# Evanescent-mode scale length of a symmetric double gate

**Problem.** Find the lengths $\lambda$ over which source and drain perturbations, varying as $e^{-y/\lambda}$, decay along the channel of a symmetric double-gate transistor. Show that the largest of them controls the short-channel effects, and evaluate it for a model fin.

## 1. Premises and conventions

1. **Geometry.** The coordinate $x$ runs across the fin, and $y$ runs from the source ($y=0$) to the drain ($y=L$). Nothing depends on the third coordinate. The semiconductor, of width $t_s$, fills $|x|<a$ with $a=t_s/2$. An insulator of thickness $t_i$ covers each face, up to $|x|=b=a+t_i$.
2. **Media.** Both are linear, isotropic and uniform. The relative permittivity $\varepsilon(x)$ equals $\varepsilon_s$ in the fin and $\varepsilon_i$ in the insulator.
3. **Charge.** The fin is undoped, the insulator and interfaces carry no free charge, and mobile charge is set to zero. This defines the subthreshold model.
4. **Gates.** Both gates, at $x=\pm b$, hold the electrostatic potential at $\psi_G$, which includes the work-function offset.
5. **Ends.** The fin is at $\psi_S>\psi_G$ at the source and at $\psi_S+V_D$ at the drain, with $V_D\ge0$. On both end planes the potential varies linearly across the insulator.

The potential energy of an electron in the fin is $-q\psi$ plus a constant, where $\psi$ is the electrostatic potential and $q$ the elementary charge.

## 2. The boundary-value problem

Write $\psi=\psi_G+\phi(x,y)$, so that $\phi$ is the perturbation caused by source and drain. Gauss's law without free charge gives

$$\frac{\partial}{\partial x}\left(\varepsilon\frac{\partial\phi}{\partial x}\right)+\varepsilon\frac{\partial^2\phi}{\partial y^2}=0. \tag{1}$$

This is Laplace's equation in each layer, with $\phi$ and $\varepsilon\,\partial\phi/\partial x$ continuous at $x=\pm a$. Premises 4 and 5 give

$$\phi(\pm b,y)=0,\qquad \phi(x,0)=U_S\,g(x),\qquad \phi(x,L)=U_D\,g(x),$$

where $U_S=\psi_S-\psi_G$ and $U_D=U_S+V_D$. The profile is $g=1$ in the fin and $g=(b-|x|)/t_i$ in the insulator.

## 3. Separation into modes

Since $\varepsilon$ does not depend on $y$, the product $\phi=u(x)w(y)$ separates (1) into

$$(\varepsilon u')'=-k^2\varepsilon u,\quad u(\pm b)=0,\qquad w''=k^2w. \tag{2}$$

Multiply the first equation by $u$ and integrate by parts. The interface terms cancel because $u$ and $\varepsilon u'$ are continuous, and the gate terms vanish, leaving

$$k^2\int_{-b}^{b}\varepsilon u^2\,dx=\int_{-b}^{b}\varepsilon (u')^2\,dx>0.$$

Hence $k$ is real and can be taken positive. Every mode is evanescent, $w=e^{\pm y/\lambda}$, with decay length $\lambda=1/k$.

The problem for $u$ is a regular Sturm–Liouville problem with a positive, piecewise constant weight $\varepsilon$. By the Sturm–Liouville theorem its eigenvalues are simple, and its eigenfunctions are complete and orthogonal with that weight. Because $\varepsilon(x)$ is even, $u(-x)$ is an eigenfunction with the same eigenvalue as $u(x)$. Simplicity then makes each mode even or odd, and it suffices to work on $0\le x\le b$.

## 4. The eigenvalue equations

**Even family.** The solution that is even in $x$ and vanishes at the gate is

$$u=\begin{cases}A\cos kx, & 0\le x\le a,\\ B\sin k(b-x), & a\le x\le b.\end{cases}$$

Continuity of $u$ and of $\varepsilon u'$ at $x=a$ requires

$$A\cos ka=B\sin kt_i,\qquad \varepsilon_sA\sin ka=\varepsilon_iB\cos kt_i. \tag{3}$$

A nonzero pair $(A,B)$ exists when the determinant of this system vanishes:

$$\varepsilon_i\cos ka\,\cos kt_i-\varepsilon_s\sin ka\,\sin kt_i=0. \tag{4}$$

Where neither cosine is zero, divide by $\varepsilon_s\cos ka\cos kt_i$ and insert $k=1/\lambda$ and $a=t_s/2$:

$$\boxed{\;\tan\frac{t_i}{\lambda}\,\tan\frac{t_s}{2\lambda}=\frac{\varepsilon_i}{\varepsilon_s}\;} \tag{5}$$

This holds for any thicknesses $t_s$ and $t_i$. The form (4) also retains the roots at which one tangent is zero and the other infinite.

**Odd family.** With $A\sin kx$ in the fin, the matching conditions become $A\sin ka=B\sin kt_i$ and $\varepsilon_sA\cos ka=-\varepsilon_iB\cos kt_i$. Their determinant vanishes when

$$\varepsilon_s\cos ka\,\sin kt_i+\varepsilon_i\sin ka\,\cos kt_i=0. \tag{6}$$

## 5. Locating the largest root

Let $k_c=\pi/[2\max(a,t_i)]$. For $0<k<k_c$, both $ka$ and $kt_i$ lie between $0$ and $\pi/2$. On this first branch the product $\tan ka\,\tan kt_i$ rises continuously and strictly from zero to infinity. It therefore passes through $\varepsilon_i/\varepsilon_s$ once, at the smallest even root $k_1$.

On the same interval both terms of (6) are positive, so no odd root lies there. Thus $\lambda_1=1/k_1$, the largest root of (5), is the longest decay length of either family. It is called the **scale length**.

To locate the other even roots, apply the product-to-sum formulas to (4):

$$E(k)\equiv\cos kb+r\cos k\delta=0,\qquad r=\frac{\varepsilon_i-\varepsilon_s}{\varepsilon_i+\varepsilon_s},\quad \delta=a-t_i. \tag{7}$$

Since $|r|<1$, $E$ has the sign $(-1)^n$ at $kb=n\pi$, so a root lies between each two consecutive such points. At any root,

$$\sin^2kb=1-r^2\cos^2k\delta>r^2\sin^2k\delta.$$

Together with $|\delta|<b$, this shows that the slope $E'=-b\sin kb-r\delta\sin k\delta$ at a root has the sign of $-\sin kb$, which is fixed within each interval. Two neighbouring roots would need opposite slopes, so each interval contains one root:

$$\frac{(n-1)\pi}{b}<k_n<\frac{n\pi}{b},\qquad n=1,2,\dots \tag{8}$$

## 6. Amplitudes of the modes

The end profile $g$ is even, so it is orthogonal to all odd modes and expands as $g=\sum_nc_nu_n$ over the even ones. Choose $A=1$, so that $u_n(0)=1$. Squaring and adding the expressions for $B\sin kt_i$ and $B\cos kt_i$ in (3) gives

$$B_n^2=\cos^2k_na+(\varepsilon_s/\varepsilon_i)^2\sin^2k_na.$$

The norm is

$$N_n=\int_0^b\varepsilon u_n^2\,dx=\frac{\varepsilon_sa+\varepsilon_iB_n^2t_i}{2}+\frac{\varepsilon_s\sin2k_na-\varepsilon_iB_n^2\sin2k_nt_i}{4k_n}.$$

Multiplying the two equations (3) together shows that the last fraction is zero.

For the overlap with $g$, use (2) and integrate by parts. The boundary terms vanish because $u_n'(0)=0$ and $g(b)=0$. Since $g'$ is zero in the fin and $-1/t_i$ in the insulator,

$$\int_0^b\varepsilon gu_n\,dx=\frac{1}{k_n^2}\int_0^b\varepsilon g'u_n'\,dx=\frac{\varepsilon_i\cos k_na}{k_n^2t_i}.$$

By orthogonality, $c_n$ is this overlap divided by $N_n$:

$$c_n=\frac{2\varepsilon_i\cos k_na}{k_n^2t_i\,(\varepsilon_sa+\varepsilon_iB_n^2t_i)}. \tag{9}$$

In particular $c_1>0$, because $k_1a<\pi/2$. Combining $e^{\pm k_ny}$ to match the two end planes gives the solution

$$\phi=\sum_{n=1}^\infty c_nu_n(x)\,\frac{U_S\sinh k_n(L-y)+U_D\sinh k_ny}{\sinh k_nL}. \tag{10}$$

## 7. Why the largest root controls the barrier

**Bound on the higher modes.** Equation (9) gives $|c_n|\le2\varepsilon_i/(k_n^2t_i\varepsilon_sa)$. With (8) and $\sum_{m\ge1}m^{-2}=\pi^2/6$, it follows that

$$\sum_{n\ge2}|c_n|\le C\equiv\frac{\varepsilon_ib^2}{3\varepsilon_sat_i}.$$

For $0\le y\le L$ we have $\sinh k(L-y)/\sinh kL\le e^{-ky}$, and likewise for the drain term. On the axis $x=0$, the sum $R$ of all terms with $n\ge2$ therefore obeys

$$|R(y)|\le C\left[U_Se^{-y/\lambda_2}+U_De^{-(L-y)/\lambda_2}\right],\qquad \lambda_2=1/k_2. \tag{11}$$

Because $\lambda_2<\lambda_1$, this remainder falls faster than the first mode as the distance from both ends grows. For the rest of this section, take $L$ large enough that the bound (11) is small beside the first term of (10) at the barrier, and keep that term alone.

**The barrier.** In the fin $u_1=\cos k_1x$ peaks at $x=0$, so the electron barrier is lowest on the axis. There

$$\phi(0,y)=c_1\left(Pe^{-k_1y}+Qe^{k_1y}\right),$$

$$P=\frac{U_Se^{k_1L}-U_D}{2\sinh k_1L},\qquad Q=\frac{U_D-U_Se^{-k_1L}}{2\sinh k_1L}.$$

The slope is positive at the drain, and it is negative at the source provided $U_S\cosh k_1L>U_D$. Under this condition the potential has an interior minimum at $y_m=(\lambda_1/2)\ln(P/Q)$, where $\phi$ takes the value

$$\Delta=2c_1\sqrt{PQ}=c_1\frac{\sqrt{2U_SU_D\cosh k_1L-U_S^2-U_D^2}}{\sinh k_1L}. \tag{12}$$

An electron from the source must climb $q(U_S-\Delta)$. Thus $q\Delta$ is the lowering of the barrier below its long-channel value $qU_S$. For $e^{L/\lambda_1}\gg U_D/U_S$, (12) reduces to

$$\Delta\simeq2c_1\sqrt{U_SU_D}\;e^{-L/(2\lambda_1)}. \tag{13}$$

**Drain and gate coupling.** The minimum potential is $\psi_m=\psi_G+\Delta$. Raising $V_D$ raises $U_D$, while raising $\psi_G$ lowers $U_S$ and $U_D$ equally. Differentiating with (13) gives

$$\eta_D=\frac{\partial\psi_m}{\partial V_D}\simeq c_1\sqrt{\frac{U_S}{U_D}}\;e^{-L/(2\lambda_1)},\qquad \eta_G=\frac{\partial\psi_m}{\partial\psi_G}\simeq1-c_1\frac{U_S+U_D}{\sqrt{U_SU_D}}\;e^{-L/(2\lambda_1)}. \tag{14}$$

The barrier lowering $\Delta$, the drain-induced barrier lowering per unit drain voltage $\eta_D$, and the loss of gate control $1-\eta_G$ all carry the factor $e^{-L/(2\lambda_1)}$. Each falls tenfold when the gate is lengthened by $2\lambda_1\ln10$.

## 8. Consequences of the eigenvalue equation

**Equal permittivities.** For $\varepsilon_i=\varepsilon_s$, (7) becomes $\cos kb=0$, so $\lambda_1=(t_s+2t_i)/\pi$.

**Geometric floor.** At fixed thicknesses, raising $\varepsilon_i/\varepsilon_s$ moves $k_1$ up the first branch towards $k_c$. The scale length decreases towards the bound

$$\lambda_1>\lambda_{\min}=\frac{\max(t_s,\,2t_i)}{\pi}. \tag{15}$$

**Fixed insulator capacitance.** Dividing (5) by $t_i$ gives

$$k\tan ka\;\frac{\tan kt_i}{kt_i}=\frac{\varepsilon_i}{\varepsilon_st_i}.$$

If the capacitance per area, proportional to $\varepsilon_i/t_i$, is held fixed, the right side is constant. On the first branch the left side increases with both $k$ and $t_i$. A thicker insulator of the same capacitance therefore has a smaller $k_1$ and a longer scale length.

Equations (5) and (15) rest on premises 1–4. The amplitudes (9) also use premise 5, and (12)–(14) need the further conditions stated in Section 7.

## 9. Numerical illustration

Consider a model of an InGaAs fin of width $t_s=$ 8 nm with a ZrO₂ gate insulator. The assumed parameters are $\varepsilon_s=$ 14, $\varepsilon_i=$ 25, $t_i=$ 3 nm, $L=$ 25 nm, $U_S=$ 0.5 V and $V_D=$ 0.5 V. The results belong to this model and are not properties of the two materials.

**Scale length.** Solving (5) on the first branch gives $k_1a=$ 1.055, so the scale length is $\lambda_1=$ **3.79 nm**.

On substitution, $\tan(t_i/\lambda_1)=$ 1.012 and $\tan[t_s/(2\lambda_1)]=$ 1.764. Their product is 1.786, equal to $\varepsilon_i/\varepsilon_s$.

| Mode | Equation | Decay length (nm) | Amplitude in $g$ |
|---|---|---|---|
| First even | (5) | 3.79 | 1.28 |
| First odd | (6) | 2.14 | 0 |
| Second even | (7) | 1.56 | −0.294 |

The floor (15) is 2.55 nm. An insulator of the same capacitance with an assumed permittivity of 4 would be 0.48 nm thick and would give the shorter scale length 3.55 nm.

The scale length $\lambda_1$ falls towards the floor (15) as $\varepsilon_i$ rises, while the decay lengths of the first odd and second even modes stay below it and change much less. The three lengths are plotted at fixed $t_s=$ 8 nm, $t_i=$ 3 nm and $\varepsilon_s=$ 14. At the marked value $\varepsilon_i=$ 25 of the model fin, $\lambda_1$ lies about 1.2 nm above the floor.

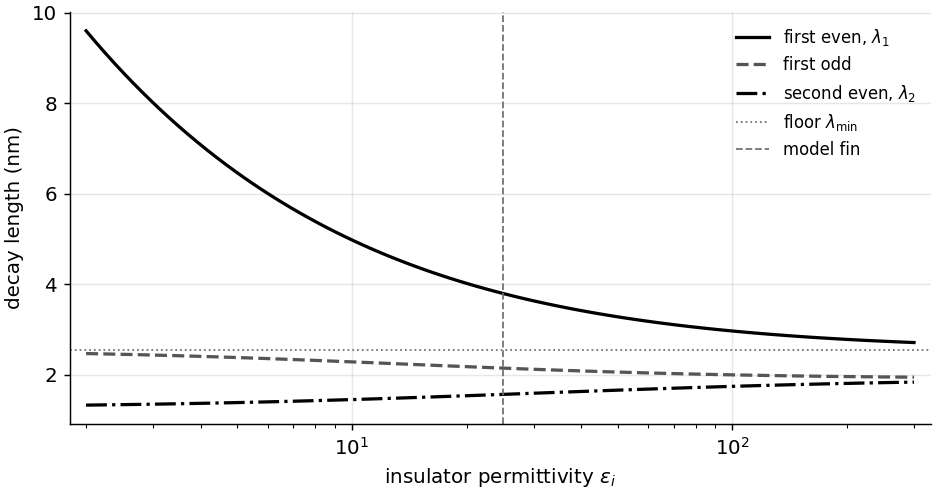

**Barrier.** With $L/\lambda_1=$ 6.59, the potential minimum lies at $y_m=$ 11.2 nm. Equation (12) gives $\Delta=$ 67.0 mV, and its limiting form (13) gives 67.1 mV. By (11), all higher modes together change the potential at that point by at most 1.3 mV.

**Coupling.** Equation (14) gives a drain-induced barrier lowering $\eta_D$ of 33.5 mV per volt and a gate coupling $\eta_G=$ 0.899. By (13) and (14), lengthening the gate of this model fin by 17.5 nm reduces $\Delta$, $\eta_D$ and $1-\eta_G$ tenfold.